# When can the repulsion be dropped?

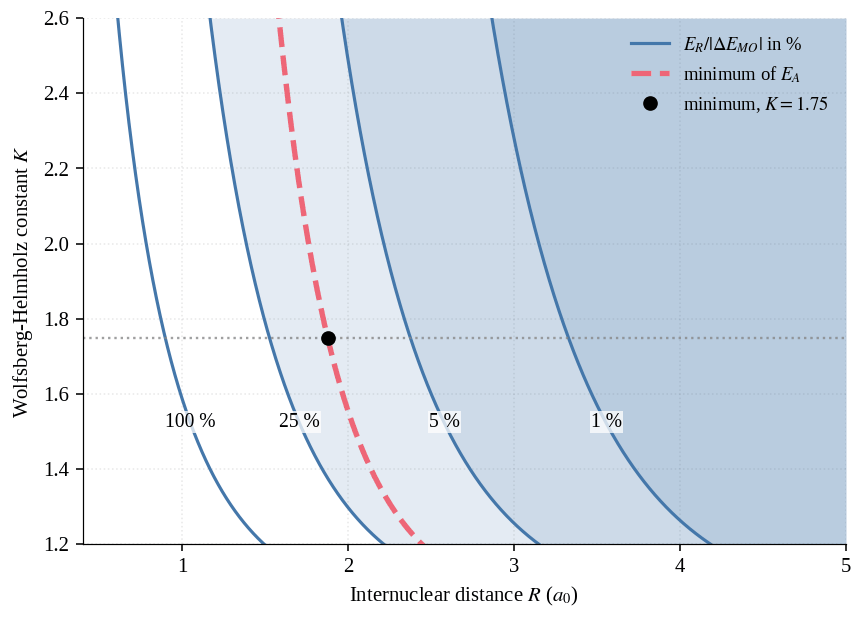

In this extended Hückel model of H₂ (1s exponent 1, diagonal element $-\tfrac12$ hartree), the binding energy is $E_A=\Delta E_{MO}+E_R$. In atomic units, with overlap $S$,

$$\Delta E_{MO}=-(K-1)\frac{S}{1+S},\qquad E_R=e^{-2R}\left(1+\frac1R\right).$$

$E_R$ is the repulsion between one bare nucleus and the other atom, which is neutral and has a frozen electron cloud. The simple formula is $E_A\approx\Delta E_{MO}$.

## Energy

**1. At $K=1.75$, from what distance does $E_R$ amount to at most 5 % of the orbital term?**

Follow the dotted line to the 5 % contour: $R\gtrsim2.4\,a_0$. This is a tolerance within the model, not accuracy for real H₂. At $3\,a_0$ the orbital term is $-0.194$ hartree, whereas a full configuration interaction reference for the same contribution gives $-0.059$.

**2. Could a different $K$ make the simple formula that good at the bond length itself?**

Not in the range drawn. A larger $K$ moves the 5 % contour inward, but the dashed curve of minima retreats too and stays between the 25 % and 5 % contours. If $x=E_R/|\Delta E_{MO}|$, the simple formula overestimates the binding energy at that distance by $x/(1-x)$, so by between 5 % and 33 %. The 5 % range starts about $0.4\,a_0$ beyond the minimum at the top of the figure and about $0.7\,a_0$ beyond it at the bottom.

## Force

**3. On the dashed curve $E_R$ is the much smaller energy. How can it halt the contraction?**

At a minimum the two slopes cancel, so

$$\frac{E_R}{|\Delta E_{MO}|}=\frac{|\Delta E_{MO}'|/|\Delta E_{MO}|}{|E_R'|/E_R}.$$

The energy ratio is the inverse ratio of the relative decay rates. At the black dot it is $0.0360/0.2872\approx1/8$: the repulsion is eight times smaller but decays eight times faster, in relative terms. Without it there is no minimum at all.

**4. Where the energy passes the 5 % test, does the force pass too?**

The dashed curve can answer this. At fixed $R$, the orbital slope is proportional to $K-1$, while the repulsive slope does not depend on $K$. If the dashed curve has height $K^*$ at that $R$, the slopes balance there, and at any other $K$

$$\frac{|E_R'|}{\Delta E_{MO}'}=\frac{K^*-1}{K-1}.$$

Go straight down from the 5 % crossing of question 1 to the dashed curve, read $K^*$, and divide $K^*-1$ by 0.75. The repulsion still cancels about 30 % of the orbital pull.

Differentiating both formulas brings this share down to 4.7 % at $3.3\,a_0$, close to where the dotted line meets the 1 % *energy* contour. For $K=1.75$, a 5 % tolerance therefore allows the simple formula from about $2.4\,a_0$ for energies, but only from about $3.3\,a_0$ for forces.